\section*{Coulomb clamping pressure across a residual gap}

\textbf{Conventions.} SI units. The electrode lies at the bottom, the insulating dielectric on it, then a gap, then the wafer. All layers are plane, parallel and so wide that edge fields are left out. $V$ is the potential of the wafer minus that of the electrode. Field components $E$ count as positive when they point down, from wafer to electrode. The gap has relative permittivity 1. The pressure $p$ counts as positive when it pulls the wafer down, and it covers the force from the field below the wafer; the field above the wafer is set to zero. The wafer is a conductor whose charge layer is so thin that the voltage across it is left out. Except in Problems 8 and 9(e), there is no free charge in the dielectric, on its surface or in the gap.

\subsection*{Problem 1: field in the gap}
A dielectric of thickness $d$ and relative permittivity $\varepsilon_r$ is separated from the wafer by a gap $g$. Find the fields $E_d$ in the dielectric and $E_g$ in the gap.

\textbf{Solution.} Without free charge at the interface, the normal displacement is continuous:
\begin{equation}
\varepsilon_0\varepsilon_r E_d=\varepsilon_0E_g .
\end{equation}
The static field has no curl, so the voltages add:
\begin{equation}
E_d\,d+E_g\,g=V .
\end{equation}
Insert $E_d=E_g/\varepsilon_r$ into the sum:
\begin{equation}
E_g=\frac{V}{g+d/\varepsilon_r}=\frac{\varepsilon_rV}{d+\varepsilon_rg},
\qquad
E_d=\frac{V}{d+\varepsilon_rg}.
\end{equation}
The gap field is $\varepsilon_r$ times the dielectric field. A gap $g$ therefore takes as much voltage as a dielectric layer of thickness $\varepsilon_rg$.

\subsection*{Problem 2: pressure on the wafer}
Find the force per area on the wafer from the gap field.

\textbf{Solution.} Let $x$ be the height above the lower face of the wafer. The total charge density $\rho$ and the downward field $E$ depend on $x$ alone. The field falls from $E(0)=E_g$ to zero deep inside the conductor. Since $E$ counts downward and $x$ upward, Gauss's law reads
\begin{equation}
\rho(x)=-\varepsilon_0\frac{dE}{dx}.
\end{equation}
The downward force per area is the sum over the charge layer:
\begin{equation}
p=\int_0^\infty\rho E\,dx
=-\varepsilon_0\int_0^\infty E\frac{dE}{dx}\,dx
=\frac{\varepsilon_0E_g^2}{2}.
\end{equation}
The shape of the layer drops out. The charge per area is $\sigma=\varepsilon_0E_g$, so $p=\sigma E_g/2$: the charge feels on average half the field at the face. With the gap field of Problem 1,
\begin{equation}
p=\frac{\varepsilon_0\varepsilon_r^2V^2}{2(d+\varepsilon_rg)^2}.
\end{equation}
The square of $\varepsilon_r$ stems from the gap field. The pressure is even in $V$, so both polarities attract equally.

\subsection*{Problem 3: the same force from energy}
Derive $p$ from the capacitance, first with the supply connected, then with the wafer charge held fixed.

\textbf{Solution.} The charge per area is $q=\varepsilon_0E_g$, so the capacitance per area is
\begin{equation}
C(g)=\frac{q}{V}=\frac{\varepsilon_0\varepsilon_r}{d+\varepsilon_rg}.
\end{equation}
Let the gap open slowly by $dg$. The attraction then does the work $-p\,dg$ per area.

\emph{Fixed voltage.} The supply delivers $V\,dq=V^2dC$. The stored energy $CV^2/2$ changes by $V^2dC/2$. The difference is the mechanical work:
\begin{equation}
-p\,dg=V^2dC-\tfrac12V^2dC
\quad\Rightarrow\quad
p=-\frac{V^2}{2}\frac{dC}{dg}
=\frac{\varepsilon_0\varepsilon_r^2V^2}{2(d+\varepsilon_rg)^2}.
\end{equation}

\emph{Fixed charge.} The supply delivers nothing, and the stored energy is $U=q^2/(2C)$. Hence $0=dU-p\,dg$ and
\begin{equation}
p=\left.\frac{dU}{dg}\right|_q
=\frac{q^2}{2}\frac{d}{dg}\!\left(\frac{d+\varepsilon_rg}{\varepsilon_0\varepsilon_r}\right)
=\frac{q^2}{2\varepsilon_0}.
\end{equation}
With $q=CV$ this is the same pressure. The two cases part when the gap changes: at fixed voltage a wider gap lowers $p$, while at fixed charge $p$ stays constant and the voltage rises in proportion to $d+\varepsilon_rg$.

\subsection*{Problem 4: a coated dielectric}
The dielectric consists of layers with thicknesses $d_i$ and relative permittivities $\varepsilon_i$. Find $p$, and find the single layer of the same total thickness that gives the same pressure.

\textbf{Solution.} The displacement is the same in every layer, so $E_i=E_g/\varepsilon_i$. The voltages add to
\begin{equation}
V=E_g\left(g+\sum_i\frac{d_i}{\varepsilon_i}\right).
\end{equation}
Define the electrical thickness of the stack as
\begin{equation}
s=\sum_i\frac{d_i}{\varepsilon_i}.
\end{equation}
Then
\begin{equation}
E_g=\frac{V}{s+g},\qquad
p(g)=\frac{\varepsilon_0V^2}{2(s+g)^2}.
\end{equation}
For a single layer $s=d/\varepsilon_r$, which returns the result of Problem 2. The stack acts as a single layer with
\begin{equation}
d=\sum_id_i,\qquad \varepsilon_r=\frac{d}{s}.
\end{equation}
The order of the layers does not enter. A coating added to a given dielectric raises $s$ and lowers $p$ at fixed $V$ and $g$.

\subsection*{Problem 5: what the gap costs}
Let $p_0$ be the limit of $p$ for $g\to0$. Find the gap at which a fraction $f$ of $p_0$ is left, the relative slope of $p$, and the voltage that makes up for the gap.

\textbf{Solution.} The limit and the ratio are
\begin{equation}
p_0=\frac{\varepsilon_0V^2}{2s^2},\qquad
\frac{p}{p_0}=\frac{1}{(1+g/s)^2}.
\end{equation}
Setting the ratio equal to $f$ gives
\begin{equation}
g_f=s\left(\frac{1}{\sqrt f}-1\right),\qquad
g_{1/2}=(\sqrt2-1)\,s .
\end{equation}
The logarithm of $p$ has the slope
\begin{equation}
\frac{1}{p}\frac{dp}{dg}=-\frac{2}{s+g}.
\end{equation}
The pressure depends on $V/(s+g)$. To restore $p_0$ at a gap $g$, the voltage must be raised by the factor $1+g/s$.

The scale for the gap is $s$, not the thickness $d$. Of two stacks at the same $V$ and $g$, the one with smaller $s$ pulls harder but loses the larger fraction of its own $p_0$.

\subsection*{Problem 6: a bowed wafer}
A round wafer of radius $a$ touches the dielectric at its centre, and its gap under load is $g(r)=g_br^2/a^2$. The slope is so small that each ring obeys the plane-layer formula. Find the mean pressure $\bar p$. Repeat for a wafer that touches at the rim.

\textbf{Solution.} Average over the area and set $u=r^2/a^2$, so that $2r\,dr/a^2=du$:
\begin{equation}
\bar p=\frac{1}{\pi a^2}\int_0^ap\bigl(g(r)\bigr)\,2\pi r\,dr
=\frac{\varepsilon_0V^2}{2}\int_0^1\frac{du}{(s+g_bu)^2}.
\end{equation}
The integral is
\begin{equation}
\int_0^1\frac{du}{(s+g_bu)^2}
=\frac{1}{g_b}\left(\frac1s-\frac{1}{s+g_b}\right)
=\frac{1}{s(s+g_b)},
\end{equation}
so that
\begin{equation}
\bar p=\frac{\varepsilon_0V^2}{2s(s+g_b)}=\sqrt{p_0\,p(g_b)} .
\end{equation}
For contact at the rim, $g=g_b(1-u)$. The substitution $u\to1-u$ leads to the same integral, so the mean pressure is the same.

The mean gap is $g_b/2$ in both cases. Because
\begin{equation}
\left(s+\frac{g_b}{2}\right)^2=s(s+g_b)+\frac{g_b^2}{4}>s(s+g_b),
\end{equation}
the bowed wafer is pulled harder than a flat one at the same mean gap. It is pulled less than a flat one at zero gap and more than a flat one at the gap $g_b$.

\subsection*{Problem 7: helium behind the wafer}
Helium fills the space behind the whole wafer. Its pressure exceeds that of the chamber by $P$. Weight and elastic forces are left out. Find the voltage and the gap at which the attraction balances the helium, for a flat wafer and for the bowed wafer of Problem 6.

\textbf{Solution.} The net downward pressure on a flat wafer is $p(g)-P$. It vanishes at
\begin{equation}
V_{\min}=(s+g)\sqrt{\frac{2P}{\varepsilon_0}} .
\end{equation}
Solved for the gap at a given voltage, the same balance reads
\begin{equation}
g_{\max}=V\sqrt{\frac{\varepsilon_0}{2P}}-s .
\end{equation}
A positive $g_{\max}$ requires $p_0>P$. The wafer is pulled down for $V>V_{\min}$, or equally for $g<g_{\max}$.

For the bowed wafer the total force balances when $\bar p=P$:
\begin{equation}
\bar V_{\min}=\sqrt{\frac{2P\,s(s+g_b)}{\varepsilon_0}} .
\end{equation}
This is lower than the voltage at which the widest part of the gap is in local balance, which is $V_{\min}$ with $g=g_b$. Between the two voltages the total force points down, while the net pressure at the widest part points up.

\subsection*{Problem 8: charge left on the dielectric}
A free charge $\sigma_s$ per area sits on the top surface of the stack. Find $p$, the pressure that remains when wafer and electrode are shorted, and a way to obtain the charge from two pressures.

\textbf{Solution.} Gauss's law at the top surface, with downward components, gives for each layer
\begin{equation}
\varepsilon_iE_i=E_g+\frac{\sigma_s}{\varepsilon_0}.
\end{equation}
The sum of the voltages becomes
\begin{equation}
V=(s+g)E_g+\frac{s\,\sigma_s}{\varepsilon_0}.
\end{equation}
The charge thus shifts the voltage by an offset $V_s$:
\begin{equation}
V_s=\frac{s\,\sigma_s}{\varepsilon_0},\qquad
p=\frac{\varepsilon_0(V-V_s)^2}{2(s+g)^2}.
\end{equation}
The force law $\varepsilon_0E_g^2/2$ of Problem 2 still holds, because it uses the field at the wafer face alone. For $0<V_s<V$, surface charge of the same sign as the wafer charge weakens the attraction. If the charge stays in place when $V$ is set to zero, the remaining pressure is
\begin{equation}
p_r=\frac{\varepsilon_0V_s^2}{2(s+g)^2}.
\end{equation}
Let $p_+$ and $p_-$ be the pressures at $+V$ and $-V$, with the same gap and charge and with $|V_s|<V$. Their roots are proportional to $V-V_s$ and $V+V_s$, so
\begin{equation}
V_s=V\,\frac{\sqrt{p_-}-\sqrt{p_+}}{\sqrt{p_-}+\sqrt{p_+}} .
\end{equation}

\subsection*{Problem 9: silicon carbide wafer on yttria-coated alumina}
A silicon carbide wafer of diameter 200~mm is held at $V=$ 3000~V above a gap of 3~$\mu$m. The wafer is modelled as a conductor. The stack is a model with assumed data: alumina of thickness 300~$\mu$m and relative permittivity 10, and a yttria coating of thickness 20~$\mu$m and relative permittivity 12. Both layers are ideal insulators. All results below belong to this model.

(a) Find the gap field and the voltage across each layer.
(b) Find the clamping pressure and force for a uniform gap.
(c) Let the gap instead be the largest gap $g_b$ of a parabolic bow.
(d) Helium behind the wafer exceeds the chamber pressure by 2~kPa. Find the limits on voltage and gap.
(e) The yttria surface carries an assumed free charge of 5 × 10⁻⁵~C/m$^2$. Find its effect at the uniform gap.

\textbf{Solution.} (a) The electrical thickness is
\begin{equation}
s=\frac{d_{\rm alumina}}{\varepsilon_{\rm alumina}}+\frac{d_{\rm yttria}}{\varepsilon_{\rm yttria}},
\end{equation}
which gives $s=$ 31.7~$\mu$m. The gap field $V/(s+g)$ is 86.5~V/$\mu$m. Division by the permittivities gives the layer fields, and multiplication by the thicknesses gives the voltages:

\begin{center}
\begin{tabular}{lcc}
Layer & Field (V/$\mu$m) & Voltage (V)\\ \hline
gap & 86.5 & 260\\
yttria & 7.21 & 144\\
alumina & 8.65 & 2600
\end{tabular}
\end{center}

(b) The equivalent single layer has $d=$ 320~$\mu$m and $\varepsilon_r=d/s=$ 10.1. The gap counts as $\varepsilon_rg=$ 30.3~$\mu$m of this dielectric. The clamping pressure is
\begin{equation}
p=\frac{\varepsilon_0\varepsilon_r^2V^2}{2(d+\varepsilon_rg)^2},
\end{equation}
with the value 33.2~kPa. Multiplied by the wafer area, it gives a force of 1040~N. In the limit of zero gap the pressure would be $p_0=$ 39.7~kPa, so the gap costs 16.6~\% of it. A voltage of 3280~V would restore $p_0$ at the same gap. Half of $p_0$ would be left at a gap of 13.1~$\mu$m.

(c) With the parabolic bow the mean pressure is
\begin{equation}
\bar p=\frac{\varepsilon_0V^2}{2s(s+g_b)},
\end{equation}
or 36.3~kPa, and the force is 1140~N. The local pressure runs from $p_0$ at the contact to the value of part (b) at the widest gap.

(d) For the uniform gap the attraction balances the helium at $V_{\min}=$ 737~V. For the bowed wafer the total force balances at $\bar V_{\min}=$ 704~V. The applied voltage exceeds both, so the wafer is pulled down in either case, and in the bowed case also at the widest part of the gap. At the applied voltage a uniform gap could grow to $g_{\max}=$ 109~$\mu$m before the net pressure vanishes.

The pressure across a uniform gap falls to the helium excess pressure at $g_{\max}$, while the mean pressure on the bowed wafer falls more slowly and stays above the helium line over the whole range shown. Both pressures are plotted on a logarithmic scale for the stack of this problem at $V=$ 3000~V, against the uniform gap $g$ or the largest gap $g_b$ of the bow.

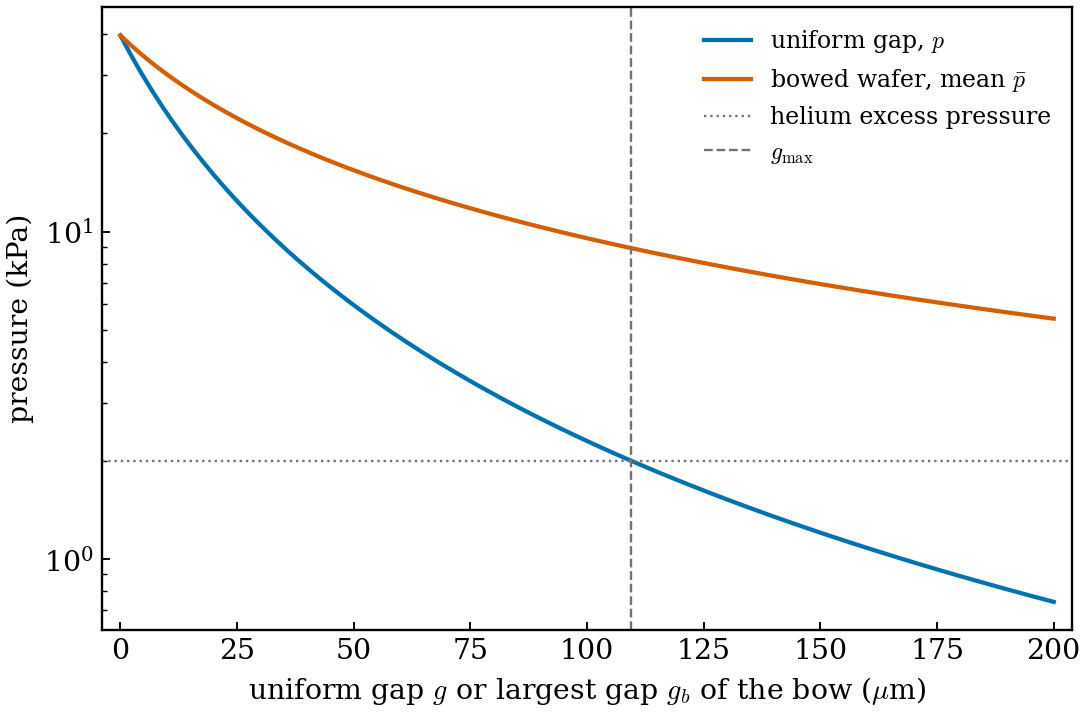

(e) The offset is $V_s=$ 179~V. With the wafer positive, the pressure falls to 29.3~kPa; with the wafer negative and the same surface charge, it is 37.2~kPa. With wafer and electrode shorted and the charge still in place, 118~Pa remains. This is less than the helium excess pressure of part (d), so helium at that pressure would lift the shorted wafer in this model.